# Nearest-neighbour distance as a furnace alarm

## Problem

A batch furnace is monitored through two temperature features: the mean deviations from setpoint in its upper and lower zones, both in kelvin. The distance between two batches is the Euclidean distance in this feature plane. A reference set holds 100 batches, drawn independently from a model density: a normal distribution centred on the operating point $(0,0)$, with uncorrelated features and an assumed standard deviation $s$ = 1.5 K in each.

A new batch, not in the reference set, has a fixed position in the plane. Its score $r_1$ is the distance to the nearest reference batch, and the alarm sounds when $r_1$ exceeds a limit $r_\alpha$. Probabilities refer to random draws of the reference set.

1. Find the mean of $r_1$ for a new batch at the operating point.
2. Find $r_\alpha$ such that a batch at the operating point raises an alarm with probability $\alpha$ = 0.01.
3. A fault displaces a batch by $d$ = 4.5 K from the operating point. Find the probability that the alarm sounds.

## Solution

### Step 1: turn a distance into a count

Take $n$ reference batches in $p$ dimensions and let $r_k$ be the distance from the new batch at $x$ to its $k$-th nearest reference. Let $N(r)$ count the references within distance $r$ of $x$.

**Pause and predict.** Which statement about $N(r)$ is equivalent to $r_k>r$?

The $k$-th neighbour lies outside the ball exactly when fewer than $k$ references lie inside it:
$$P(r_k>r)=P\big(N(r)\le k-1\big).$$

Each reference falls in the ball independently with probability $q(r)$, the integral of the density over the ball. Hence $N(r)$ is binomial with parameters $n$ and $q(r)$.

### Step 2: shrink the ball as the reference set grows

Let the density be continuous at $x$ with value $f>0$, and let $V_p$ be the volume of the unit ball. Define the scaled variable
$$T_k=n f V_p r_k^{\,p}.$$
It has no unit, because $f$ carries the inverse unit of $r^p$.

Hold $t=nfV_pr^p$ fixed while $n\to\infty$. Then $r\to0$, continuity gives $q(r)/(V_pr^p)\to f$, and therefore $nq\to t$. For each fixed $j$,
$$\binom nj q^j(1-q)^{n-j}\to \frac{t^j}{j!}e^{-t}.$$
Summing over the allowed counts, with $k$ fixed,
$$P(T_k>t)\to e^{-t}\sum_{j=0}^{k-1}\frac{t^j}{j!}.$$

**Pause and predict.** The probability density of $T_k$ is minus the derivative of this sum. How many terms survive?

One. Neighbouring terms cancel in pairs and leave
$$g_k(t)=\frac{t^{k-1}e^{-t}}{\Gamma(k)},$$
the Gamma distribution with shape $k$ and scale 1. Its moment of order $1/p$ is
$$\int_0^\infty t^{1/p}g_k(t)\,dt=\frac{\Gamma(k+1/p)}{\Gamma(k)}.$$
If $T_k^{1/p}$ is also uniformly integrable as $n$ grows, its mean converges to this moment, so for large $n$
$$\langle r_k\rangle\approx (nfV_p)^{-1/p}\,\frac{\Gamma(k+1/p)}{\Gamma(k)}.$$

### Step 3: specialise to the furnace

Here $p=2$, $k=1$ and $V_2=\pi$, so the law reads
$$P(r_1>r)\approx e^{-\pi n f r^2}.$$

At the operating point the density is $f_0=1/(2\pi s^2)$, which gives 0.0707 K⁻².

**Pause and predict.** The limit law was derived for $n\to\infty$. What error does it make at the operating point for finite $n$?

Integrate the normal density over a disc centred there:
$$q(r)=\int_0^r\frac{\rho}{s^2}e^{-\rho^2/(2s^2)}\,d\rho=1-e^{-r^2/(2s^2)}.$$
The probability that all $n$ references miss the disc is
$$(1-q)^n=e^{-nr^2/(2s^2)}=e^{-\pi n f_0r^2}.$$
The error is zero: within this model, parts 1 and 2 need no large-$n$ approximation.

### Step 4: mean distance

With $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(1)=1$,
$$\langle r_1\rangle=\frac{1}{\sqrt{\pi n f_0}}\,\frac{\sqrt\pi}{2}=\frac{1}{2\sqrt{nf_0}}=s\sqrt{\frac{\pi}{2n}}.$$

The length scale $(\pi nf_0)^{-1/2}$ is 0.212 K, and the mean nearest-neighbour distance is **0.188 K**.

**Pause and predict.** What happens to this mean if the reference set becomes four times as large?

It halves, since $\langle r_1\rangle\propto n^{-1/2}$ in two dimensions.

### Step 5: alarm limit

Set the probability of exceeding the limit equal to $\alpha$:
$$e^{-\pi nf_0r_\alpha^2}=\alpha
\quad\Longrightarrow\quad
r_\alpha=\sqrt{\frac{\ln(1/\alpha)}{\pi nf_0}}=s\sqrt{\frac{2\ln(1/\alpha)}{n}}.$$

The square root multiplies a length in kelvin by a pure number, and the limit is **0.455 K**.

### Step 6: the faulty batch

**Pause and predict.** The displaced batch sits where reference batches are sparser. Does its chance of exceeding the same limit rise or fall?

It rises, because a smaller $f$ makes the exponent less negative. The density at distance $d$ from the centre is
$$f_d=f_0\,e^{-d^2/(2s^2)},$$
or 7.86 × 10⁻⁴ K⁻². Treating the density as constant across the disc of radius $r_\alpha$, and using $\pi nf_0r_\alpha^2=\ln(1/\alpha)$,
$$P_{\text{alarm}}\approx e^{-\pi nf_dr_\alpha^2}=\alpha^{f_d/f_0}.$$

The expected number of references in the disc, $\pi nf_dr_\alpha^2$, is 0.0512, and the alarm probability is **0.950**.

### Step 7: check the local approximation

At finite $n$ the alarm probability follows from $q_d$, the integral of the normal density over the disc of radius $r_\alpha$ about the faulty batch. Use polar coordinates $(\rho,\varphi)$ about the faulty batch, with $\varphi$ measured from the outward direction. The squared distance from the operating point is $d^2+\rho^2+2d\rho\cos\varphi$. Integrating over $\varphi$ gives
$$q_d=\int_0^{r_\alpha}\frac{\rho}{s^2}\,e^{-(\rho^2+d^2)/(2s^2)}\,I_0\!\left(\frac{\rho d}{s^2}\right)d\rho,$$
where
$$I_0(z)=\frac1{2\pi}\int_0^{2\pi}e^{z\cos\varphi}\,d\varphi$$
is the modified Bessel function of order zero.

The finite-$n$ alarm probability is $(1-q_d)^n$, which evaluates to 0.946. The local law gives a value higher by 0.0040.

The displacement $d$ is varied in the plot of the alarm probability, with $s$ = 1.5 K and $\alpha$ = 0.01 held fixed and $r_\alpha$ set anew for each $n$. The local law, which is the same for every $n$, nearly coincides with the finite-$n$ result for 100 reference batches. For only 10 batches the disc is wider, and the local law visibly overestimates the alarm probability in the upper part of the rise.

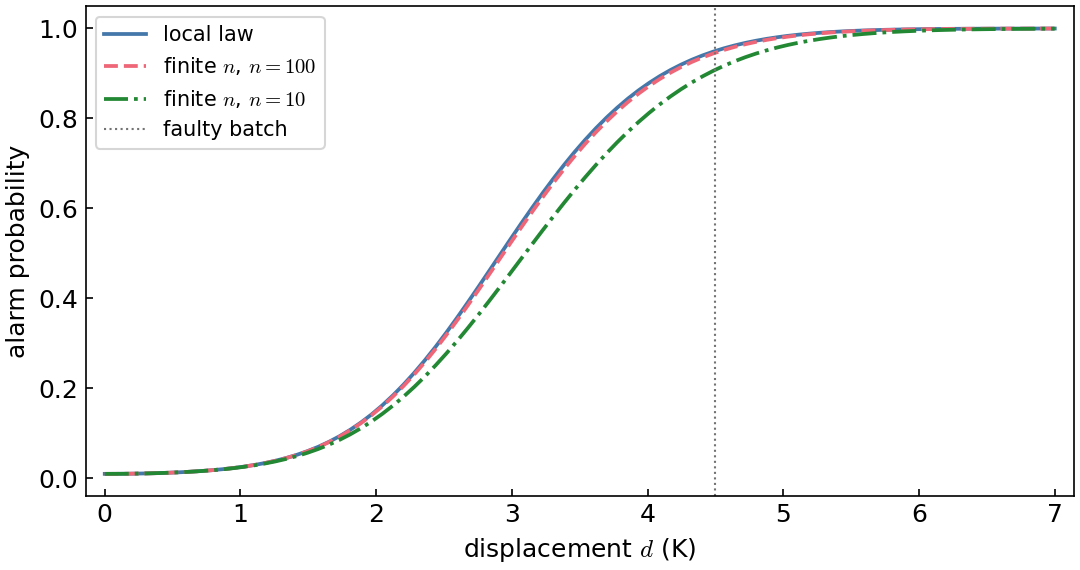

## Results

| Quantity | Value |
|---|---|
| Mean nearest-neighbour distance at the operating point | 0.188 K |
| Alarm limit $r_\alpha$ | 0.455 K |
| Alarm probability for the faulty batch, local law | 0.950 |
| Alarm probability for the faulty batch, finite $n$ | 0.946 |

These values belong to the normal model with the assumed $s$. Both distances are proportional to $s$. At fixed $\alpha$ and $n$, both alarm probabilities for the faulty batch depend on $d$ and $s$ through the ratio $d/s$.